\section*{Core weights and three-electron terms in aluminium}

\paragraph{Valence Hamiltonian.}
Take $n$ nonrelativistic valence electrons outside a frozen closed-shell core determinant with orthonormal spin orbitals $c$. In atomic units, omitting the core's own energy,
\begin{equation}
H_v=\sum_i\Big[-\tfrac12\nabla_i^2-\frac{Z}{r_i}+\sum_c(J_c-K_c)_i\Big]+\sum_{i<j}\frac1{r_{ij}},
\end{equation}
with nuclear charge $Z$ and Coulomb and exchange operators $J_c$, $K_c$. Let $p_i=\sum_c|c\rangle\langle c|$ act on electron $i$, and $q_i=1-p_i$. Require strong orthogonality of the valence function: $p_i\Psi=0$ for each $i$. The $p_i$ are commuting projectors, so $\Psi=QX$ with any antisymmetric $X$ and
\begin{equation}
Q=1-P=\prod_{i=1}^n(1-p_i).
\end{equation}
Stationarity of $E=\langle X|QH_vQ|X\rangle/\langle X|Q|X\rangle$, with $QX\neq0$, gives $QH_vQX=EQX$. This is the Weeks--Hazi--Rice equation
\begin{equation}
[(1-P)H_v(1-P)+EP]X=(H_v+V_{\rm GPK})X=EX,
\end{equation}
where the generalized Phillips--Kleinman potential
\begin{equation}
V_{\rm GPK}=-PH_v-H_vP+PH_vP+EP
\end{equation}
contains up to $n$-electron operators. For Al $3s^23p$, $P$ includes $p_1p_2p_3$, and each pair repulsion acquires a spectator projector:
\begin{equation}
Q\,r_{12}^{-1}\,Q=q_1q_2\,r_{12}^{-1}\,q_1q_2\,q_3 .
\end{equation}

\paragraph{Problem.}
Let $\Phi$ be the normalized determinant of orthonormal, core-orthogonal orbitals $\varphi_k=3s{\uparrow},3s{\downarrow},3p{\uparrow}$, and let $c_k=2s{\uparrow},2s{\downarrow},2p{\uparrow}$. Build determinants $Y$ and $Y'$ from
\begin{equation}
\chi_k=\sqrt{1-w_k}\,\varphi_k+\sqrt{w_k}\,c_k,\qquad
\chi_k'=-\sqrt{w_k}\,\varphi_k+\sqrt{1-w_k}\,c_k,
\end{equation}
with core weights $w_k=a,a,b$ between 0 and 1. Fix $E$ at the lowest valence eigenvalue and put $\Delta=\langle\Phi|H_v|\Phi\rangle-E$. The following data, made for the exercise, carry independent standard errors:
\begin{align}
S&=\langle Y|p_1+p_2+p_3|Y\rangle=0.17773\pm0.00002,\\
N&=\langle Y|Q|Y\rangle=0.83211\pm0.00002,\\
D&=\langle Y|H_v+V_{\rm GPK}-E|Y\rangle=(1.25\pm0.01)\ \text{eV}.
\end{align}
Infer $a$, $b$, $\Delta$ and $M=\langle Y'|V_{\rm GPK}|Y\rangle$, with errors.

\paragraph{Forward map.}
Projection removes each $c_k$, so $QY=(1-a)\sqrt{1-b}\,\Phi$ and $QY'=-a\sqrt b\,\Phi$. Since $H_v+V_{\rm GPK}-E=Q(H_v-E)Q$,
\begin{equation}
S=2a+b,\qquad N=(1-a)^2(1-b),\qquad D=N\Delta .
\end{equation}
The six orbitals $\chi_k,\chi_k'$ are orthonormal, so $Y'$ is a triple excitation of $Y$. By the Slater--Condon rules, $\langle Y'|H_v-E|Y\rangle=0$. Hence
\begin{equation}
M=\langle Y'|Q(H_v-E)Q|Y\rangle=-Da\sqrt{b/N}.
\end{equation}

\paragraph{Inversion.}
Directly, $\Delta=D/N$. Eliminating $b$ leaves
\begin{equation}
N=(1-a)^2(1-S+2a),\qquad 0<a<S/2 .
\end{equation}
The right side has slope $2(1-a)(b-a)$ and peaks at $a=b=S/3$. The data satisfy $1-S<(1-S/2)^2<N<(1-S/3)^3$, so there are two roots, one on each side of the peak.

The projected norm $N=(1-a)^2(1-S+2a)$ is plotted against $a$ at fixed $S=0.17773$. Its maximum, 0.83259 at $a=b=S/3$, lies just above the given $N=0.83211$. The horizontal line at that value cuts the curve at $a=0.0462$, where $a<b$, and at $a=0.0724$, where $a>b$.

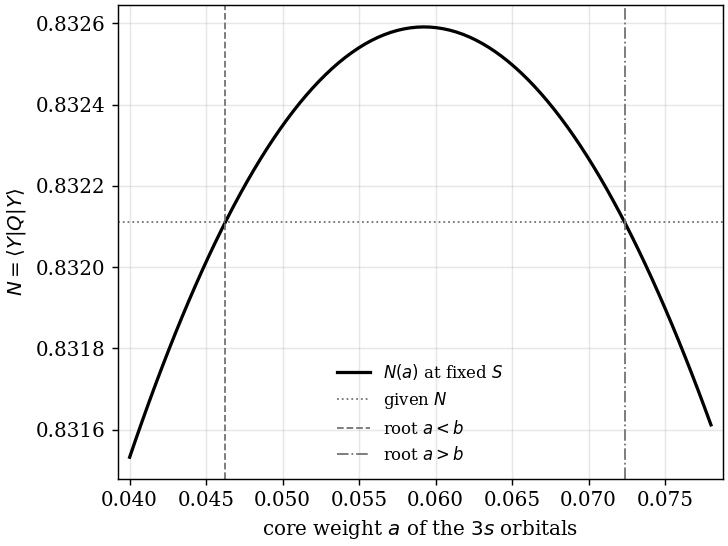

\paragraph{Errors.}
Linearizing the forward map and solving,
\begin{align}
\delta a&=\frac{\delta N+(1-a)^2\,\delta S}{2(1-a)(b-a)},\\
\delta b&=-\frac{\delta N+(1-a)(1-b)\,\delta S}{(1-a)(b-a)},\\
\frac{\delta\Delta}{\Delta}&=\frac{\delta D}{D}-\frac{\delta N}{N}.
\end{align}
The coefficients in $\delta a$ and $\delta b$ diverge as $a\to b$. In $\delta M/M=\delta D/D+\delta a/a+\delta b/(2b)-\delta N/(2N)$ the factor $b-a$ cancels:
\begin{equation}
\frac{\delta M}{M}=\frac{\delta D}{D}+\frac{\delta S}{2ab}
+\Big[\frac1{2ab(1-a)}-\frac1{2N}\Big]\delta N .
\end{equation}
Adding the independent contributions in quadrature gives, to first order, $\Delta=(1.50\pm0.01)$ eV and
\begin{center}
\begin{tabular}{cccc}
root & $a$ & $b$ & $M$ (meV)\\ \hline
$a>b$ & $0.0724\pm0.0004$ & $0.0330\pm0.0007$ & $-18.0\pm0.2$\\
$a<b$ & $0.0462\pm0.0004$ & $0.0852\pm0.0007$ & $-18.5\pm0.2$
\end{tabular}
\end{center}

The data leave open which weight is larger, but both roots give $M\neq0$. A one-electron effective core potential with bare $1/r_{ij}$ has no matrix element between $Y$ and $Y'$. Such a potential therefore cannot equal $V_{\rm GPK}$ as an operator.